# How far does a sheet of nitrogen or phosphorus donors shift the threshold of a p-type 4H-SiC MOS structure?

**Question.** I have a lightly doped p-type 4H-SiC epilayer, with an acceptor density of 5 × 10¹⁵ cm$^{-3}$, under a gate oxide. Some nitrogen or phosphorus sits in the SiC just below the interface, and $S$ of these atoms per unit area are ionised donors at depth $d$. Counting charge alone, I get a threshold shift of $-qS/C_{ox}$. But the donors also change the depletion width. How do the two effects combine, and under what conditions does the answer hold?

---

**Answer.** The two effects add:

$$
\Delta V_T=\frac{qN_A(W-W_0)-qS}{C_{ox}},\qquad 
W=\sqrt{W_0^2+\frac{2Sd}{N_A}} .
$$

Here $N_A$ is the acceptor density, $W_0$ is the depletion width at threshold without the donors, $W$ is the width with them, and $C_{ox}$ is the oxide capacitance per unit area. The donor charge lowers the threshold. The wider depletion layer exposes more acceptors and takes back part of that lowering. The derivation below also gives the condition on $S$ and $d$:

$$
\left(\frac{S}{N_A}\right)^2+d^2\le W_0^2 .
$$

## Premises and conventions

The coordinate $x$ runs from the interface, $x=0$, into the SiC. The elementary charge is $q>0$. The potential $\psi(x)$ is measured from the neutral bulk, so $\psi=0$ there, and the field $F=-d\psi/dx$ is positive when it points into the SiC. The permittivity of SiC is $\varepsilon_s$.

1. The problem is one-dimensional, and the acceptor density $N_A$ is uniform.
2. In the depletion layer, $0<x<W$, every acceptor carries $-q$ and mobile charge is left out. Beyond $W$ the SiC is neutral and field-free.
3. Each of the $S$ donors per unit area carries $+q$, whether it is nitrogen or phosphorus. They all lie at $x=d$, with $0<d<W$.
4. Threshold is the gate voltage, relative to the bulk, at which $\psi(0)$ reaches a fixed value $\psi_{inv}$.
5. The potential does not rise anywhere on the way from the interface into the bulk, so $F\ge0$ throughout the depletion layer.
6. The gate material, the oxide thickness, and the oxide and interface charges at threshold are the same with and without the donor sheet. The shift is therefore the contribution of counter-doping alone.

## Step 1: why the inversion potential stays fixed

Let inversion begin when the electron density at the interface equals the hole density $p_b$ in the neutral bulk. In thermal equilibrium, with non-degenerate carriers and a uniform band gap $E_g$,

$$
n(0)=n_b\,e^{q\psi(0)/k_BT},\qquad
n_bp_b=N_cN_v\,e^{-E_g/k_BT},
$$

where $n_b$ is the bulk electron density and $N_c$, $N_v$ are the effective densities of states of the conduction and valence bands. Take the bulk acceptors as fully ionised, with $p_b=N_A$. Setting $n(0)=N_A$ gives

$$
e^{q\psi_{inv}/k_BT}=\frac{N_A^2}{N_cN_v}\,e^{E_g/k_BT},
$$

and hence

$$
\psi_{inv}=\frac{E_g}{q}-\frac{k_BT}{q}\ln\frac{N_cN_v}{N_A^2}.
$$

This expression contains bulk quantities and the temperature, but neither $S$ nor $d$. A donor sheet inside the depletion layer leaves the neutral bulk as it was, so $\psi_{inv}$ is the same in both structures.

## Step 2: the field in the SiC

The charge density in the depletion layer is

$$
\rho(x)=-qN_A+qS\,\delta(x-d).
$$

Gauss's law reads $dF/dx=\rho/\varepsilon_s$, and the boundary condition is $F(W)=0$. Integrating from $x$ to $W$ gives

$$
F(x)=-\frac{1}{\varepsilon_s}\int_x^W\rho(x')\,dx'.
$$

For $d<x<W$ the integral contains acceptors alone:

$$
F(x)=\frac{qN_A}{\varepsilon_s}(W-x).
$$

For $0<x<d$ it also contains the donor sheet:

$$
F(x)=\frac{q}{\varepsilon_s}\left[N_A(W-x)-S\right].
$$

Crossing the sheet from the interface side, the field jumps up by $qS/\varepsilon_s$, as Gauss's law requires for a positive sheet.

## Step 3: the depletion width

Since $\psi(W)=0$, the potential at the interface is the integral of the field:

$$
\psi(0)=\int_0^W F\,dx
=\frac{q}{\varepsilon_s}\left[\int_0^W N_A(W-x)\,dx-\int_0^d S\,dx\right]
=\frac{q}{\varepsilon_s}\left[\frac{N_AW^2}{2}-Sd\right].
$$

The donors enter through their first moment $Sd$, because their field contribution acts over the distance $d$ between the interface and the sheet.

Without donors the same expression at threshold gives

$$
\psi_{inv}=\frac{qN_AW_0^2}{2\varepsilon_s},
\qquad
W_0=\sqrt{\frac{2\varepsilon_s\psi_{inv}}{qN_A}} .
$$

With donors, $\psi(0)$ must reach the same $\psi_{inv}$. Equating the two expressions,

$$
\frac{N_AW^2}{2}-Sd=\frac{N_AW_0^2}{2},
$$

so that, taking the positive root,

$$
W=\sqrt{W_0^2+\frac{2Sd}{N_A}} .
$$

The depletion layer is wider with the donors than without them. They reduce the potential drop at a given width, and extra ionised acceptors at the far edge must restore it.

## Step 4: the gate voltage

The gate voltage has three parts:

$$
V_G=\phi_{ms}+\psi(0)+V_{ox}.
$$

Here $\phi_{ms}$ is the work function of the gate minus that of the neutral SiC bulk, divided by $q$, and $V_{ox}$ is the potential at the gate side of the oxide minus that at the interface.

Represent the oxide and interface charge by a sheet $Q_f$ per unit area at $x=0$. The electric displacement jumps by $Q_f$ there:

$$
\varepsilon_sF(0)-\varepsilon_{ox}F_{ox}=Q_f .
$$

The oxide has permittivity $\varepsilon_{ox}$, thickness $t_{ox}$ and a uniform field $F_{ox}$. With $C_{ox}=\varepsilon_{ox}/t_{ox}$,

$$
V_{ox}=F_{ox}t_{ox}=\frac{\varepsilon_sF(0)-Q_f}{C_{ox}} .
$$

Step 2 gives $\varepsilon_sF(0)=q(N_AW-S)$. The threshold voltage is therefore

$$
V_T=\phi_{ms}+\psi_{inv}+\frac{qN_AW-qS-Q_f}{C_{ox}} .
$$

For the structure without donors, put $S=0$ and $W=W_0$:

$$
V_{T0}=\phi_{ms}+\psi_{inv}+\frac{qN_AW_0-Q_f}{C_{ox}} .
$$

By premises 4 and 6 the terms $\phi_{ms}$, $\psi_{inv}$ and $Q_f/C_{ox}$ cancel in the difference:

$$
\boxed{\Delta V_T=V_T-V_{T0}=\frac{qN_A(W-W_0)-qS}{C_{ox}}}
$$

## Step 5: how many donors the result allows

Premise 5 has to be turned into a condition on $S$ and $d$. Behind the sheet, $F\ge0$ holds by the formula of Step 2. In front of it, $F$ decreases with $x$, so its lowest value is the one just before the sheet. The premise therefore requires

$$
N_A(W-d)-S\ge0
\quad\Longleftrightarrow\quad
W\ge d+\frac{S}{N_A}.
$$

Both sides are positive, so they may be squared. Inserting $W^2$ from Step 3,

$$
W_0^2+\frac{2Sd}{N_A}\ge d^2+\frac{2Sd}{N_A}+\frac{S^2}{N_A^2}.
$$

The mixed terms cancel, which leaves

$$
\left(\frac{S}{N_A}\right)^2+d^2\le W_0^2,
\qquad\text{or}\qquad
S\le S_{max}=N_A\sqrt{W_0^2-d^2}\quad(d\le W_0).
$$

This condition also ensures $d<W$, since $W\ge d+S/N_A$ and $S>0$. It makes the interface the plane of highest potential, and so of highest electron density. The inversion criterion is then applied at the right place.

## Step 6: sign and size of the shift

The difference of widths can be rewritten with $W^2-W_0^2=2Sd/N_A$:

$$
W-W_0=\frac{2Sd}{N_A(W+W_0)} .
$$

Inserted into the result, this gives an equivalent form:

$$
\Delta V_T=-\frac{qS}{C_{ox}}\left[1-\frac{2d}{W+W_0}\right].
$$

For $S>0$, Step 5 gives $d<W_0$, and Step 3 gives $W>W_0$. The bracket thus lies between 0 and 1. The shift is negative, and it is smaller in magnitude than the charge count $qS/C_{ox}$. As $d\to0$ the bracket tends to 1 and the charge count is recovered.

The effect of one more donor per unit area follows by differentiating $W^2$ at fixed $d$, which gives $dW/dS=d/(N_AW)$. Then

$$
\frac{d\,\Delta V_T}{dS}=-\frac{q}{C_{ox}}\left(1-\frac{d}{W}\right).
$$

Each added donor uncovers $d/W$ of an acceptor at the edge of the depletion layer, and the remaining $1-d/W$ of its charge is taken off the gate.

Because this derivative is negative, the largest lowering at a given depth occurs at $S=S_{max}$. There $W=d+S_{max}/N_A$, and the boxed result becomes

$$
\Delta V_T(S_{max})=-\frac{qN_A(W_0-d)}{C_{ox}} .
$$

Within the premises, the acceptor density thus limits the attainable shift.

## Step 7: donors spread over a range of depths

Replace the sheet by a density $N_D(x)$ of ionised donors that vanishes beyond $W$. Its contribution to $\psi(0)$ is

$$
-\frac{q}{\varepsilon_s}\int_0^W dx\int_x^W N_D(x')\,dx'
=-\frac{q}{\varepsilon_s}\int_0^W x'N_D(x')\,dx' .
$$

The equality follows from exchanging the order of integration: for each $x'$, the variable $x$ runs from 0 to $x'$. Define

$$
S=\int_0^W N_D\,dx,\qquad
d=\frac{1}{S}\int_0^W xN_D\,dx .
$$

The contribution is then $-qSd/\varepsilon_s$, as for the sheet, and the donor charge in $\varepsilon_sF(0)$ is again $qS$. The formulas for $W$ and $\Delta V_T$ hold unchanged, with $d$ as the mean depth. Premise 5 now takes the form

$$
N_A(W-x)\ge\int_x^W N_D(x')\,dx'\quad\text{for all }x\text{ between }0\text{ and }W,
$$

which replaces the sheet condition of Step 5.

## Step 8: from a shift back to a donor count

If $\Delta V_T$ and $d$ are known, the charge count alone would give the apparent density

$$
S_{app}=-\frac{C_{ox}\,\Delta V_T}{q}.
$$

By Step 6 this is smaller than $S$. To correct it, let $y=W-W_0$. The boxed result gives $S=S_{app}+N_Ay$, and the width equation becomes

$$
(W_0+y)^2=W_0^2+2d\left(\frac{S_{app}}{N_A}+y\right),
$$

or

$$
y^2+2(W_0-d)\,y-\frac{2dS_{app}}{N_A}=0 .
$$

The product of the two roots is negative, so one root is positive. It gives

$$
S=S_{app}+N_A\left[\sqrt{(W_0-d)^2+\frac{2dS_{app}}{N_A}}-(W_0-d)\right].
$$

The result $S$ counts ionised donors. Nitrogen or phosphorus atoms that are not ionised donors do not enter it.

## Numerical illustration

Take the epilayer with $N_A=$ 5 × 10¹⁵ cm$^{-3}$ at 300 K, a donor sheet with $S=$ 2 × 10¹¹ cm$^{-2}$ at $d=$ 50 nm, and an oxide of thickness 40 nm.

The band gap of 4H-SiC is 3.26 eV (compiled value, Deguchi 2016). Its temperature is not stated, and the model uses it at 300 K. The other parameters are assumed: relative permittivities of 10 for the SiC and 3.9 for the oxide, and effective densities of states $N_c=$ 2 × 10¹⁹ cm$^{-3}$ and $N_v=$ 2 × 10¹⁹ cm$^{-3}$. The numbers below are therefore results of this model.

**Without donors.** Step 1 gives $\psi_{inv}=$ 2.83 V, and Step 3 gives $W_0=$ 791 nm.

**Condition.** Step 5 allows donor densities up to $S_{max}=$ 3.95 × 10¹¹ cm$^{-2}$ at this depth. The chosen $S$ lies below this limit.

**With donors.** The depletion width becomes $W=$ 816 nm, an increase of 24.9 nm. This exposes

$$N_A(W-W_0)=$$ 1.24 × 10¹⁰ cm$^{-2}$

additional acceptors.

**Shift.** The oxide capacitance, expressed as elementary charges per volt and area, is $C_{ox}/q=$ 5.39 × 10¹¹ V$^{-1}$ cm$^{-2}$. The two contributions to the threshold shift are:

- donor charge, $-qS/C_{ox}$: −0.371 V;
- additional acceptors, $+qN_A(W-W_0)/C_{ox}$: 0.0231 V.

Their sum is **$\Delta V_T=$ −0.348 V**. The wider depletion layer has taken back 6.22 % of the lowering that the charge count alone predicts.

How much does the depth of the donors matter for the threshold shift? The plot shows $\Delta V_T$ against $S$ for sheets at 50, 200 and 400 nm, together with the charge count, with $N_A=$ 5 × 10¹⁵ cm$^{-3}$, a temperature of 300 K and an oxide thickness of 40 nm held fixed. The shallowest sheet stays close to the charge count, while deeper sheets lower the threshold less and depart further from that straight line as $S$ grows.

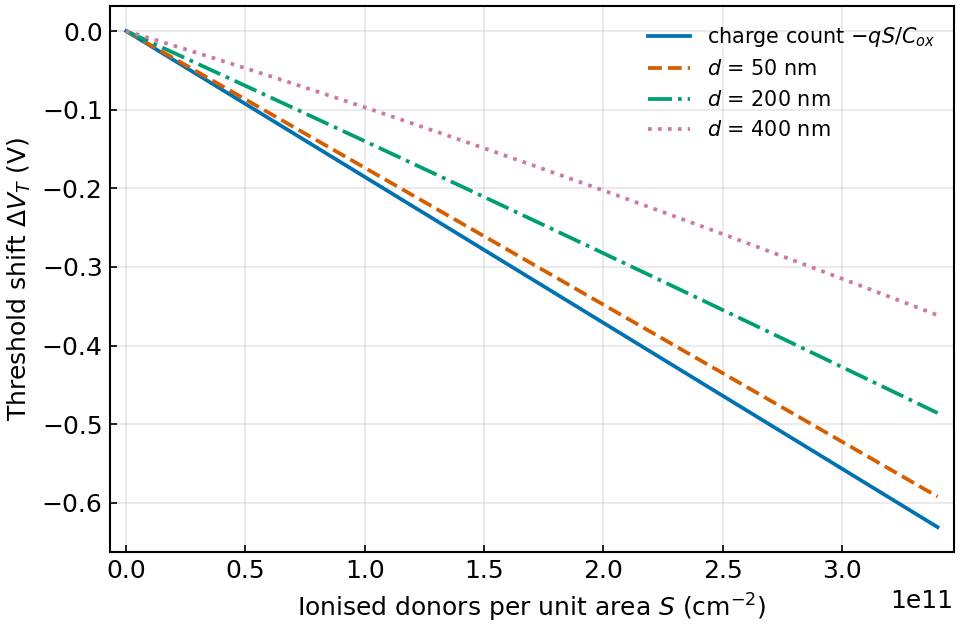

